Appendix. Parabolic cylinder functions and the energy Green function of the harmonic oscillator

A.1 Premises and conventions

A particle of mass m moves on the whole real line with the Hamiltonian

H = −(ħ²/2m) d²/dx² + mω²x²/2,   (A1)

where m and ω are positive constants. H is the self-adjoint operator that acts on those square-integrable functions ψ for which Hψ, with derivatives taken in the sense of distributions, is again square-integrable. The energy E may be any complex number. The Green function is defined as the kernel of the resolvent,

G(x,y;E) = ⟨x|(H − E)⁻¹|y⟩,   (H − E) G(x,y;E) = δ(x − y),   (A2)

with H acting on x. This fixes the sign: the kernel of (E − H)⁻¹ is −G.

We introduce the oscillator length l, two scaled coordinates and a scaled energy ν by

l = √(ħ/mω),   z = √2 x/l,   z′ = √2 y/l,   E = ħω(ν + 1/2).   (A3)

Since d²/dx² = (2/l²) d²/dz², the kinetic term of (A1) becomes −ħω d²/dz², and the potential becomes ħωz²/4. The delta function transforms as δ(x − y) = (√2/l) δ(z − z′). Equation (A2) therefore takes the form

G = [√2/(ħωl)] g(z,z′),   [−d²/dz² + Q(z)] g = δ(z − z′),   (A4)

with Q(z) = z²/4 − ν − 1/2. For z ≠ z′ the function g obeys Weber's equation,

u″ + (ν + 1/2 − z²/4) u = 0.   (A5)

A prime on a function denotes the derivative with respect to its argument, and z is real throughout.

A.2 The solution that decays on the right

The substitution u = exp(−z²/4) f turns (A5) into

f″ − z f′ + ν f = 0.   (A6)

For Re ν < 0 we define the parabolic cylinder function by

D_ν(z) = [exp(−z²/4)/Γ(−ν)] ∫₀^∞ t^(−ν−1) exp(−zt − t²/2) dt.   (A7)

The condition on ν makes the integral converge at t = 0. The Gaussian factor makes it converge at infinity and permits differentiation under the integral sign. Each derivative with respect to z brings down a factor −t, so the left side of (A6), applied to the integral, has the integrand

t^(−ν−1) (t² + zt + ν) exp(−zt − t²/2) = −d/dt [t^(−ν) exp(−zt − t²/2)].

The bracket vanishes at both ends of the range. Hence (A7) solves (A5).

The value and slope at z = 0 follow from the integral

∫₀^∞ t^(p−1) exp(−t²/2) dt = 2^(p/2−1) Γ(p/2),   Re p > 0,

which becomes Euler's integral for Γ when t²/2 is taken as the variable. We need it for p = −ν and p = 1 − ν. Legendre's duplication formula,

Γ(−ν/2) Γ((1 − ν)/2) = 2^(1+ν) √π Γ(−ν),   (A8)

then removes Γ(−ν) and leaves

D_ν(0) = 2^(ν/2) √π / Γ((1 − ν)/2),
D_ν′(0) = −2^((ν+1)/2) √π / Γ(−ν/2).   (A9)

Because 1/Γ is an entire function, both expressions are entire in ν. For arbitrary complex ν we now define D_ν as the solution of (A5) with the initial values (A9). By the uniqueness theorem for linear differential equations this agrees with (A7) for Re ν < 0. By the theorem on analytic dependence on a parameter, D_ν(z) and D_ν′(z) are entire in ν at each z.

An explicit form follows from a power series f = Σ_k f_k z^k. Equation (A6) requires (k + 1)(k + 2) f_(k+2) = (k − ν) f_k, which links even coefficients to even ones and odd to odd. The two series are Kummer functions, M(a,c,s) = Σ_k (a)_k s^k/[(c)_k k!], where (a)_k = a(a + 1)…(a + k − 1) and (a)_0 = 1. Thus

D_ν(z) = exp(−z²/4) [D_ν(0) M(−ν/2, 1/2, z²/2) + D_ν′(0) z M((1 − ν)/2, 3/2, z²/2)].   (A10)

To find the behaviour at large z for every ν, we connect neighbouring orders with the operators b = z/2 + d/dz and b† = z/2 − d/dz. Applied to (A7), b inserts a factor −t under the integral, and Γ(1 − ν) = −νΓ(−ν) identifies the result as νD_(ν−1). The operator b† inserts a factor z + t, which is equivalent to −d/dt acting on the exponential. For Re ν < −1 an integration by parts has no boundary terms and gives D_(ν+1). We obtain

b D_ν = ν D_(ν−1),   b† D_ν = D_(ν+1),   D_(ν+1) = z D_ν − ν D_(ν−1),   (A11)

where the third relation is the sum of the first two. All terms are entire in ν, so the identity theorem extends (A11) to the whole ν plane.

For Re ν < 0 and z > 0, put t = s/z in (A7). The integral becomes z^ν times the integral of s^(−ν−1) exp(−s − s²/(2z²)), and the latter tends to Γ(−ν) as z → +∞ by dominated convergence. Therefore

D_ν(z) ~ z^ν exp(−z²/4)   as z → +∞,   (A12)

where ~ means that the ratio of the two sides tends to one. If (A12) holds for the orders ν and ν − 1, the last term in the third relation of (A11) is of relative order z⁻², and (A12) holds for ν + 1 as well. Induction establishes it for all complex ν.

By (A12), D_ν has no zeros beyond some point z₁. Reduction of order gives there the independent solution

D_ν(z) ∫ from z₁ to z of D_ν(s)⁻² ds ~ z^(−ν−1) exp(z²/4),

which is not square-integrable. Every solution of (A5) that is square-integrable at +∞ is consequently a multiple of D_ν(z). Equation (A5) is unchanged under z → −z, so every solution that is square-integrable at −∞ is a multiple of D_ν(−z).

A.3 The Wronskian and the spectrum

Write u₊(z) = D_ν(z) and u₋(z) = D_ν(−z), and define their Wronskian in the order

W = u₊ u₋′ − u₊′ u₋.

Both functions satisfy u″ = Qu, so W′ = u₊Qu₋ − Qu₊u₋ = 0, and W may be evaluated at the origin. There u₋ = D_ν(0) and u₋′ = −D_ν′(0). With (A9) and then (A8),

W = −2 D_ν(0) D_ν′(0) = 2^(ν+3/2) π / [Γ(−ν/2) Γ((1 − ν)/2)] = √(2π)/Γ(−ν).   (A13)

An eigenfunction of H must be square-integrable at both ends, so it must be a multiple of u₊ and of u₋ at once. This requires W = 0. Conversely, W = 0 makes u₊ and u₋ proportional and so supplies an eigenfunction. The zeros of 1/Γ(−ν) lie at ν = n = 0, 1, 2, …, and the eigenvalues are

E_n = ħω(n + 1/2).   (A14)

Equations (A9) and (A10) give D_0 = exp(−z²/4). Repeated application of b† gives D_n = He_n(z) exp(−z²/4), with the Hermite polynomials He_1 = z, He_2 = z² − 1, He_3 = z³ − 3z, and so on. Each application reverses the parity, so D_n(−z) = (−1)^n D_n(z).

The operators b and b† are adjoint to each other on these rapidly decaying functions. By (A11),

∫ D_n² dz = ∫ (b†D_(n−1)) D_n dz = n ∫ D_(n−1)² dz.

Here and below, integrals without limits run over the real line. Starting from ∫ D_0² dz = √(2π), we find ∫ D_n² dz = √(2π) n!. With dx = (l/√2) dz, the real normalized eigenfunctions are

ψ_n(x) = (√π n! l)^(−1/2) D_n(√2 x/l).   (A15)

These are the Hermite functions, which form a complete orthonormal set on the real line. The spectrum of H thus consists of the values (A14), and (H − E)⁻¹ is a bounded operator for every other E.

A.4 Construction of the Green function

Let ν differ from 0, 1, 2, …, so that W ≠ 0. For a continuous function F that vanishes outside a finite interval, set

Φ(z) = [u₊(z) I₋(z) + u₋(z) I₊(z)]/W,   (A16)

where I₋(z) is the integral of u₋F from −∞ to z, and I₊(z) is the integral of u₊F from z to +∞. In the first derivative the contributions of the variable limits, u₊u₋F and −u₋u₊F, cancel, so that

Φ′ = (u₊′ I₋ + u₋′ I₊)/W.

In the second derivative they combine into the Wronskian:

Φ″ = QΦ + (u₊′u₋ − u₋′u₊) F/W = QΦ − F.

Hence −Φ″ + QΦ = F. To the right of the interval that carries F, I₊ vanishes and Φ is a multiple of u₊. To the left, I₋ vanishes and Φ is a multiple of u₋. By (A12), Φ is square-integrable. Two square-integrable solutions would differ by an eigenfunction, and there is none at this ν. So Φ is the result of applying the inverse of −d²/dz² + Q to F, and its kernel can be read from (A16):

g(z,z′) = u₊(z_>) u₋(z_<)/W,

where z_> is the larger and z_< the smaller of z and z′. At fixed z this kernel is square-integrable in z′. By the Cauchy–Schwarz inequality and the boundedness of the resolvent, the representation extends from the dense set of functions F used here to all square-integrable functions.

Inserting (A13) and restoring the factor in (A4), with √2/√(2π) = 1/√π, we arrive at

G(x,y;E) = Γ(−ν) D_ν(√2 x_>/l) D_ν(−√2 x_</l) / (√π ħω l).   (A17)

Here x_> = max(x,y), x_< = min(x,y) and ν = E/ħω − 1/2. For the Hamiltonian (A1) on the whole line, (A17) holds for all real x and y and all complex E other than the E_n.

The kernel is symmetric in x and y and continuous at x = y. As z increases through z′, the slope of g changes by (u₊′u₋ − u₊u₋′)/W = −1. The slope ∂G/∂x therefore jumps by −2/(ħωl²) = −2m/ħ², and the kinetic term of (A1) converts this jump into the unit delta function of (A2).

A.5 Poles and the sum over states

The two parabolic cylinder functions in (A17) are entire in ν, so the singularities of G in the energy plane come from Γ(−ν). The functional equation of Γ gives

Γ(−ν) = Γ(n + 1 − ν)/[(−ν)(1 − ν)…(n − ν)] ~ (−1)^n/[n! (n − ν)]   as ν → n.

At ν = n the parity of D_n supplies a second factor (−1)^n and makes the ordering of x and y immaterial. With ħω(n − ν) = E_n − E and (A15), we find

(E_n − E) G(x,y;E) → D_n(z) D_n(z′)/(√π n! l) = ψ_n(x) ψ_n(y)   as E → E_n.   (A18)

Thus G has simple poles at ν = 0, 1, 2, …, with residues −ψ_n(x)ψ_n(y) in the variable E. The normalization contained in these residues agrees with the one found by integration in (A15).

At fixed y, G is a square-integrable function of x and can be expanded in the ψ_n. Since G is symmetric and (H − E)⁻¹ψ_n = ψ_n/(E_n − E), the coefficients are ψ_n(y)/(E_n − E). Hence

G(x,y;E) = Σ_n ψ_n(x) ψ_n(y)/(E_n − E),   (A19)

with convergence in the mean square in x. Equation (A17) is the closed form of this sum over all oscillator states.

At x = y = 0 the series can be summed independently. The odd states vanish there, and the recurrence D_(n+1)(0) = −n D_(n−1)(0) from (A11) gives ψ_(2k)(0)² = C(2k,k)/(4^k √π l), where C denotes the binomial coefficient. For Re ν < 0, write 1/(2k − ν) as the integral of s^(2k−ν−1) from 0 to 1. Absolute convergence allows sum and integral to be interchanged, and the binomial series Σ_k C(2k,k) s^(2k)/4^k equals (1 − s²)^(−1/2). Euler's beta integral then yields

Σ_n ψ_n(0)²/(E_n − E) = [1/(√π ħωl)] ∫₀¹ s^(−ν−1) (1 − s²)^(−1/2) ds
= Γ(−ν/2)/[2ħωl Γ((1 − ν)/2)].   (A20)

Equation (A17) gives Γ(−ν) D_ν(0)²/(√π ħωl) at the same point, which reduces to (A20) by (A8) and (A9).

A.6 Illustration: resonant electron scattering by N₂

Consider an electron that excites a vibration of the process gas N₂ by way of a temporary negative ion. We define a harmonic model by the following premises.

(i) The nuclei move along the bond coordinate x with the reduced mass m. Rotation is left out.

(ii) The ion has the potential Δ + mω²x²/2, and the neutral molecule has the potential mω²(x + d)²/2, with the same frequency. The neutral's vibrational states are then χ_j(x) = ψ_j(x + d). An electron of energy ε incident on the state χ_0 gives the total energy E_tot = ε + ħω/2.

(iii) The ion forms and decays through one electron partial wave, with a width γ > 0 that is independent of x and of the energy. Background scattering and the effects of channel thresholds are left out.

(iv) The scattering matrix has the Breit–Wigner form, with the nuclear motion retained:

S_j0 = δ_j0 + iγA_j,   A_j = ⟨χ_j|(H + Δ − iγ/2 − E_tot)⁻¹|χ_0⟩.   (A21)

With the self-adjoint operator K = H + Δ − E_tot, this reads S = (K + iγ/2)(K − iγ/2)⁻¹, which is unitary. The probability of exciting the level j ≥ 1 in this partial wave is therefore

P_j = γ²|A_j|².   (A22)

The inverse operator in (A21) is the resolvent of H at the complex energy E = E_tot − Δ + iγ/2. By (A3) its order is

ν = (ε − Δ + iγ/2)/ħω.   (A23)

Since Im ν > 0, no pole is met at any real electron energy. By (A19), A_j is a sum over all vibrational levels of the intermediate ion,

A_j = Σ_n ⟨χ_j|ψ_n⟩⟨ψ_n|χ_0⟩/(E_n − E).   (A24)

The closed form (A17) replaces this sum by a double integral. With the scaled displacement λ = d/(√2 l), the state χ_j is proportional to D_j(z + 2λ). Collecting the factors from (A15) and (A17) gives

ħωA_j = [Γ(−ν)/(2π√(j!))] ∫∫ D_j(z + 2λ) D_ν(z_>) D_ν(−z_<) D_0(z′ + 2λ) dz dz′.   (A25)

For an independent evaluation we work out the overlaps in (A24). Equations (A11) and (A15) give bψ_n = √n ψ_(n−1) and b†ψ_n = √(n + 1) ψ_(n+1). The displaced ground state obeys (b + λ)χ_0 = 0, so the overlaps c_n = ⟨ψ_n|χ_0⟩ satisfy √(n + 1) c_(n+1) = −λc_n. A Gaussian integral gives c_0 = exp(−λ²/2), and hence c_n = exp(−λ²/2) (−λ)^n/√(n!). The excited states are χ_j = (b† + λ)^j χ_0/√(j!). The binomial expansion of this power gives ⟨ψ_n|χ_j⟩ = c_n p_j(n), with

p_1(n) = λ − n/λ,
p_2(n) = [λ² − 2n + n(n − 1)/λ²]/√2,
p_3(n) = [λ³ − 3λn + 3n(n − 1)/λ − n(n − 1)(n − 2)/λ³]/√6.

Equation (A24) becomes

ħωA_j = exp(−λ²) Σ_n λ^(2n) p_j(n)/[n! (n − ν)].   (A26)

Each nitrogen atom is given the mass 14 amu, so that m = 7 amu, and the electron energy is ε = 2.4 eV. The assumed model parameters are ħω = 0.25 eV, d = 0.08 Å, Δ = 2.0 eV and γ = 0.3 eV. The results below belong to this model and are not measured properties of N₂. The scaled quantities are

l = 0.0489 Å,   λ = 1.16,   ν = 1.60 + 0.600 i.

At the neutral's equilibrium position, x = y = −d, equations (A17) and (A10) give the whole sum over intermediate states in a single evaluation:

Re G = 38.7 eV⁻¹ Å⁻¹,   Im G = 55.2 eV⁻¹ Å⁻¹.

We evaluate (A25) as a sum over a square grid of step 0.25 in z and z′, on which |z + 2λ| and |z′ + 2λ| extend to 8. For the first three inelastic channels, which are open because 3ħω < ε, the results are

j = 1:   Re(ħωA_1) = -0.488,   Im(ħωA_1) = -0.055,   P_1 = 0.348
j = 2:   Re(ħωA_2) = -0.117,   Im(ħωA_2) = -0.305,   P_2 = 0.153
j = 3:   Re(ħωA_3) = 0.206,   Im(ħωA_3) = -0.184,   P_3 = 0.110

The series (A26), summed through n = 20, gives the probabilities 0.348, 0.153 and 0.110. In each of the three channels, the relative difference between the complex amplitudes from the two evaluations is less than 2 × 10⁻⁴.

The pole nearest to this value of ν is n = 2. Its term in (A26), taken alone, would give P_1 = 0.050. This is less than a fifth of the value 0.348 that results from the coherent sum over all intermediate levels contained in (A17).

Would this one term suffice if the electron were tuned to the ion level n = 2, at ε = Δ + 2ħω = 2.5 eV? The plot shows P₁, P₂ and P₃ from (A26) against ε, together with the single-term value of P₁, for ħω = 0.25 eV, d = 0.08 Å, Δ = 2.0 eV and γ = 0.3 eV. Because γ exceeds the level spacing, the resonances overlap and the excitation extends over several ion levels, so that even at its own peak the single term stays far below the full P₁.

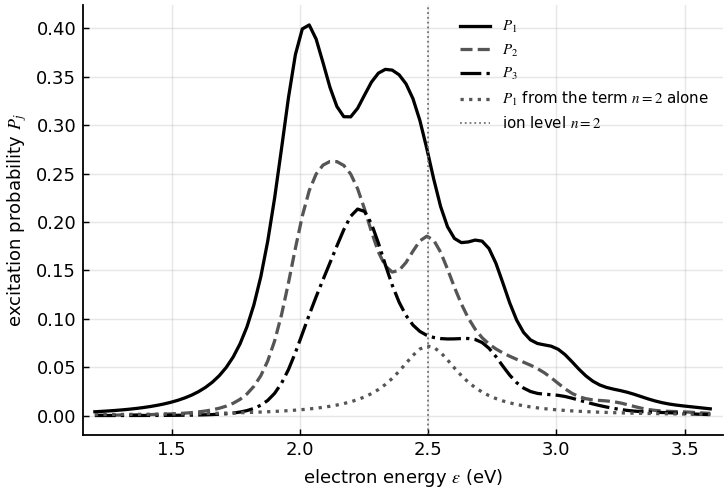

